# Oatley addition rule for ducts in series

## Statement

A vacuum line consists of $N$ ducts joined end to end. All end openings and junctions have the same cross-sectional area $A$. Duct $i$ has transmission probability $W_i$, with $0<W_i\le 1$. If the flow is free-molecular and the molecules crossing each junction are re-randomised to a cosine distribution without change of their forward or backward sense, the transmission probability $W$ of the whole line obeys

$$\frac1W-1=\sum_{i=1}^{N}\left(\frac1{W_i}-1\right).$$

In terms of conductances, with $C_i=W_iC_0$ for duct $i$ alone, $C=WC_0$ for the line, and $C_0$ for a thin aperture of area $A$, the same rule reads

$$\frac1C-\frac1{C_0}=\sum_{i=1}^{N}\left(\frac1{C_i}-\frac1{C_0}\right).$$

The proof uses a balance of molecular rates at the junctions. A second derivation follows individual molecules and gives the same result.

## Premises and conventions

1. **Free-molecular flow.** Molecules collide with walls and not with each other. Each molecule therefore moves independently of the rest.
2. **Steady state without net wall uptake or release.** Every molecule that enters a duct eventually leaves it through one of its two ends.
3. **One temperature.** The walls and the gas in the vessels at both ends of the line have temperature $T$.
4. **Equal areas.** Every end plane has area $A$.
5. **Re-randomisation.** Molecules that cross a junction in a given sense enter the next duct uniformly over the area $A$, with the cosine distribution of directions and the Maxwellian distribution of speeds for the temperature $T$. Their earlier path has no influence on what follows.

The cosine distribution assigns to a solid angle $d\Omega$, at angle $\theta$ to the inward normal of the plane, the probability

$$\frac{\cos\theta\,d\Omega}{\pi},\qquad 0\le\theta\le\frac{\pi}{2}.$$

It is normalised, because

$$\int\cos\theta\,d\Omega=2\pi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\pi .$$

The transmission probability $W_i$ is the probability that a molecule entering one end of duct $i$ in this way leaves through the other end. By premise 2, it returns through the end it entered with probability $1-W_i$.

The planes are numbered from 0, at the entrance of the line, to $N$, at its exit. Duct $i$ lies between planes $i-1$ and $i$. At plane $i$, $F_i$ is the number of molecules per unit time crossing forward, towards the exit. $B_i$ is the number per unit time crossing backward.

## Equal transmission in both directions

The balance below uses one value $W_i$ for both directions of passage. This equality follows from equilibrium.

Let both ends of a duct open to the same gas, with equal density and with the temperature $T$ of the walls. Molecules then enter each end at the same rate $\Phi$, because the areas are equal. They enter uniformly and with the cosine distribution. Let $W_\rightarrow$ and $W_\leftarrow$ be the transmission probabilities in the two directions. The net rate through the duct is

$$\Phi W_\rightarrow-\Phi W_\leftarrow .$$

A system in thermal equilibrium carries no net flow, so this difference is zero and $W_\rightarrow=W_\leftarrow$. By premise 1, the probabilities do not depend on how much gas enters at either end. The equality therefore also holds when the two ends have different densities.

## Balance for one duct

Molecules leaving duct $i$ forward through plane $i$ have two origins. Some entered at plane $i-1$ and were transmitted. The others entered backward at plane $i$ and were returned. Hence

$$F_i=W_iF_{i-1}+(1-W_i)B_i .$$

The same count for molecules leaving backward through plane $i-1$ gives

$$B_{i-1}=(1-W_i)F_{i-1}+W_iB_i .$$

Premise 5 permits the use of the same $W_i$ at every entry, including repeated entries by one molecule.

Subtracting $B_i$ from the first equation gives

$$F_i-B_i=W_i(F_{i-1}-B_i).$$

Subtracting the second equation from $F_{i-1}$ gives

$$F_{i-1}-B_{i-1}=W_i(F_{i-1}-B_i).$$

The right-hand sides are equal. The net forward rate is therefore the same at both ends of the duct. Neighbouring ducts share a plane, so this rate has one value $J$ along the whole line:

$$J=F_i-B_i\quad\text{for every plane},\qquad J=W_i(F_{i-1}-B_i)\quad\text{for every duct}.$$

The second relation gives $F_{i-1}-B_i=J/W_i$. The first gives $B_i=F_i-J$. Substitution yields

$$F_{i-1}-F_i+J=\frac{J}{W_i},$$

and therefore

$$F_{i-1}-F_i=J\left(\frac1{W_i}-1\right).$$

Each duct thus lowers the forward rate by an amount proportional to its own term $1/W_i-1$.

## Sum over the line

Adding the last equation for $i=1,\dots,N$ cancels all intermediate forward rates:

$$F_0-F_N=J\sum_{i=1}^{N}\left(\frac1{W_i}-1\right).$$

At the exit, $F_N=J+B_N$. Therefore

$$F_0-B_N=J\left[1+\sum_{i=1}^{N}\left(\frac1{W_i}-1\right)\right].$$

To obtain the transmission probability of the line, let molecules enter at plane 0 alone. Then $B_N=0$, and the rate leaving at the exit is $F_N=J$. By definition $W=F_N/F_0=J/F_0$, so

$$\frac1W=1+\sum_{i=1}^{N}\left(\frac1{W_i}-1\right).$$

Subtracting 1 proves the rule. With gas entering at both ends, the preceding equation becomes

$$J=W(F_0-B_N).$$

The same $W$ therefore determines the net flow for any pair of entering rates.

## Second derivation: counting passages

For two ducts, the result also follows from the possible histories of one molecule.

A molecule entering duct 1 reaches the junction with probability $W_1$. From there, duct 2 transmits it with probability $W_2$ or sends it back to the junction with probability $1-W_2$. A molecule sent back enters duct 1 from its far end. Duct 1 returns it to the junction, now moving forward, with probability $1-W_1$. One complete loop therefore has probability

$$q=(1-W_1)(1-W_2).$$

The molecule can leave at the exit after $k=0,1,2,\dots$ loops. These histories exclude each other, so their probabilities add:

$$W=W_1W_2\sum_{k=0}^{\infty}q^k=\frac{W_1W_2}{1-q}.$$

The geometric series converges because $W_1$ and $W_2$ are positive and hence $q<1$. Expansion of the denominator gives

$$1-q=W_1+W_2-W_1W_2,$$

so that

$$\frac1W=\frac{W_1+W_2-W_1W_2}{W_1W_2}=\frac1{W_1}+\frac1{W_2}-1 .$$

Subtracting 1 gives the rule for $N=2$.

For a longer line, suppose that the rule holds for the first $N-1$ ducts, with total transmission $W'$. These ducts act as one duct with end area $A$. The equilibrium argument applies to them as a unit, so $W'$ is the same in both directions. Applying the two-duct result to this unit and duct $N$ gives

$$\frac1W-1=\left(\frac1{W'}-1\right)+\left(\frac1{W_N}-1\right).$$

Inserting the sum for $W'$ completes the induction.

## Conductance form

Throughput is defined here as $Q=k_BTJ$, with $k_B$ the Boltzmann constant. Conductance is defined by $Q=C(p_u-p_d)$, where $p_u$ and $p_d$ are the pressures in large upstream and downstream vessels.

In a vessel with number density $n$ and mean molecular speed $\bar v$, directions are isotropic. The rate at which molecules strike a plane opening, per unit area and from the solid angle $d\Omega$, is

$$\frac{n\bar v}{4\pi}\cos\theta\,d\Omega .$$

This has the cosine form required by the definition of $W$. Integration over the hemisphere gives $n\bar v/4$ per unit area. Thus $F_0=An_u\bar v/4$ and $B_N=An_d\bar v/4$. With $p=nk_BT$, the relation $J=W(F_0-B_N)$ becomes

$$Q=W\frac{A\bar v}{4}(p_u-p_d).$$

Hence $C=WC_0$ with $C_0=A\bar v/4$. Setting $W=1$ identifies $C_0$ as the conductance of a thin aperture.

The mean speed follows from the Maxwell distribution. Let $m$ be the molecular mass and $x=v/\sqrt{2k_BT/m}$. The probability density of $x$ is $4x^2e^{-x^2}/\sqrt\pi$, so

$$\bar v=\sqrt{\frac{2k_BT}{m}}\;\frac{4}{\sqrt\pi}\int_0^\infty x^3e^{-x^2}\,dx
=\sqrt{\frac{2k_BT}{m}}\;\frac{2}{\sqrt\pi}
=\sqrt{\frac{8k_BT}{\pi m}} .$$

The integral equals $1/2$. The aperture conductance is therefore

$$C_0=A\sqrt{\frac{k_BT}{2\pi m}} .$$

Dividing the addition rule by $C_0$ and using $C_0W_i=C_i$ and $C_0W=C$ gives the conductance form in the statement.

## Consequences

**Order and bounds.** The sum does not depend on the order of the ducts, so $W$ does not either. Every term $1/W_i-1$ is non-negative. Hence $1/W\ge1/W_i$ for each duct, and $W$ cannot exceed the smallest $W_i$. A duct with $W_i=1$ adds nothing.

**Identical ducts.** If every duct has transmission $w$, then

$$W=\frac{w}{w+N(1-w)} .$$

For $w<1$, the product $NW$ tends to $w/(1-w)$ as $N$ grows without bound.

**Comparison with plain addition of reciprocals.** Suppose that a large vessel separates two ducts. The vessel sends molecules into each duct at the same rate $P$, because the openings have equal areas. The steady net rate is then

$$J=W_1(F_0-P)=W_2(P-B_2).$$

Solving each equality for its rate difference and adding eliminates $P$:

$$F_0-B_2=J\left(\frac1{W_1}+\frac1{W_2}\right).$$

For this arrangement the reciprocals add without correction. At a direct junction, molecules keep their forward or backward sense, and the correction $-1$ appears. For $N$ directly joined ducts, let $W_{\text{plain}}$ denote the value from uncorrected addition. Then

$$\frac1{W_{\text{plain}}}-\frac1W=N-1 .$$

Uncorrected addition therefore gives too small a transmission for every directly joined line with $N\ge2$ under the stated premises.

**Pump at the exit.** Let a pump mouth of area $A$ capture each arriving molecule with probability $c>0$ and return the others, re-randomised, to the line. Then $B_N=(1-c)F_N$ and $J=cF_N$. Substituting $F_N=J/c$ into the sum over the line gives

$$\frac{F_0}{J}=\frac1c+\sum_{i=1}^{N}\left(\frac1{W_i}-1\right).$$

Define the pumping speed at the upstream vessel as $S=Q/p_u=C_0J/F_0$, and that at the pump mouth as $S_p=cC_0$. Division by $C_0$ then yields

$$\frac1S=\frac1{S_p}+\frac1C-\frac1{C_0}.$$

## Numerical illustration: gate valve and short tube

N$_2$ flows from a large vessel through an open gate valve and then through a short tube. Both have a bore of 160 mm. The temperature is 295 K, the molecular mass is 28.01 amu, and the upstream pressure is 0.001 Pa. No molecules return from the downstream side, so $B_2=0$ and $p_d=0$.

The model assumes a transmission probability of 0.7 for the valve and 0.5 for the tube. It also assumes re-randomisation at their junction. The resulting conductance belongs to this model line.

The free-molecular premise can be tested with a hard-sphere gas of assumed molecular diameter $d=$ 0.4 nm. In equilibrium at the upstream pressure, its mean free path is

$$\lambda=\frac{k_BT}{\sqrt2\,\pi d^2p_u}.$$

This gives 5.73 m, which is more than ten times the bore. The calculation accordingly omits collisions between molecules.

The bore area is $A=\pi D^2/4=$ 0.0201 m², where $D$ is the bore diameter. The thin-aperture conductance is $C_0=$ 2.37 m³/s. The addition rule then gives the following values.

| Quantity | Expression | Value |
|---|---|---|
| Valve term | $1/W_1-1$ | 0.429 |
| Tube term | $1/W_2-1$ | 1 |
| Sum of terms | $1/W-1$ | 1.43 |
| Transmission of the line | $W$ | 0.412 |
| Conductance of the line | $C=WC_0$ | 0.977 m³/s |
| Throughput | $Q=Cp_u$ | 9.77 × 10⁻⁴ Pa m³/s |

The rates at the junction provide a direct check. Relative to the entering rate, the forward rate is

$$\frac{F_1}{F_0}=1-W\left(\frac1{W_1}-1\right),$$

which equals 0.824. The backward rate, $B_1/F_0=F_1/F_0-W$, equals 0.412. The tube transmits the fraction $W_2$ of the forward rate. The product $W_2F_1/F_0$ is 0.412, in agreement with $W$.

Uncorrected addition of the reciprocal conductances would give 0.692 m³/s. For the directly joined model line, the Oatley rule gives **0.977 m³/s**, which is larger by a factor of 1.41.

The Oatley curve rises to the conductance of the valve alone at $W_2=1$, while the curve for uncorrected addition stays well below it. Both curves show the conductance of the line against the transmission probability $W_2$ of the tube, with $W_1=$ 0.7 for the valve, a bore of 160 mm and N$_2$ at 295 K held fixed. For small $W_2$ the tube dominates and the two results nearly coincide.

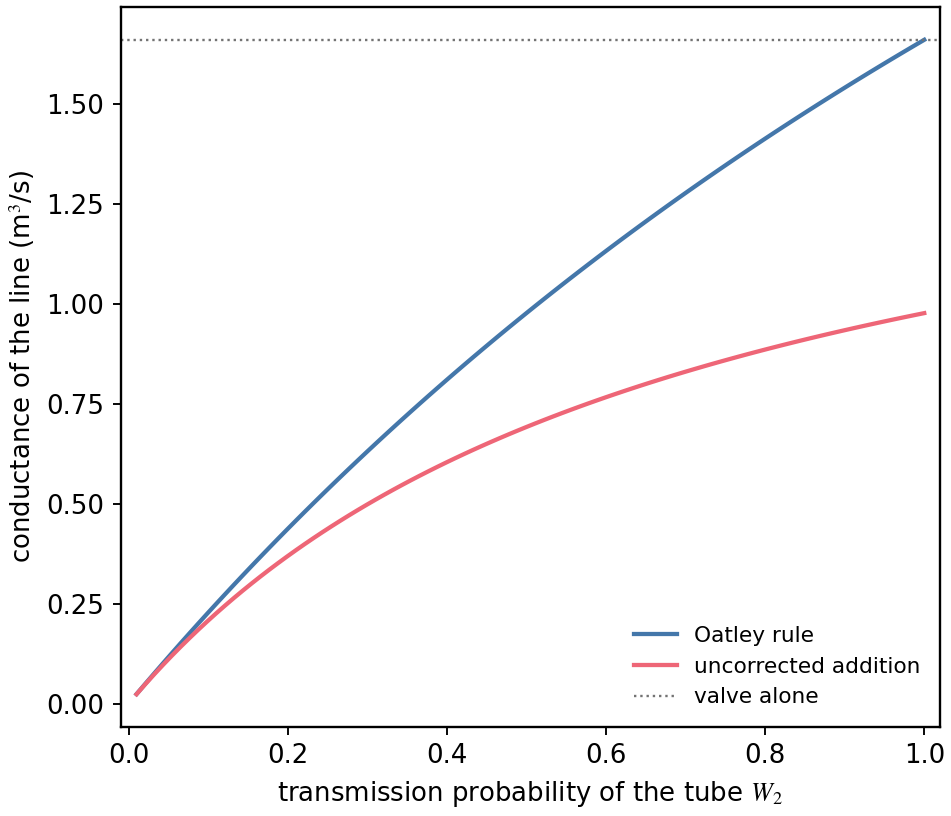

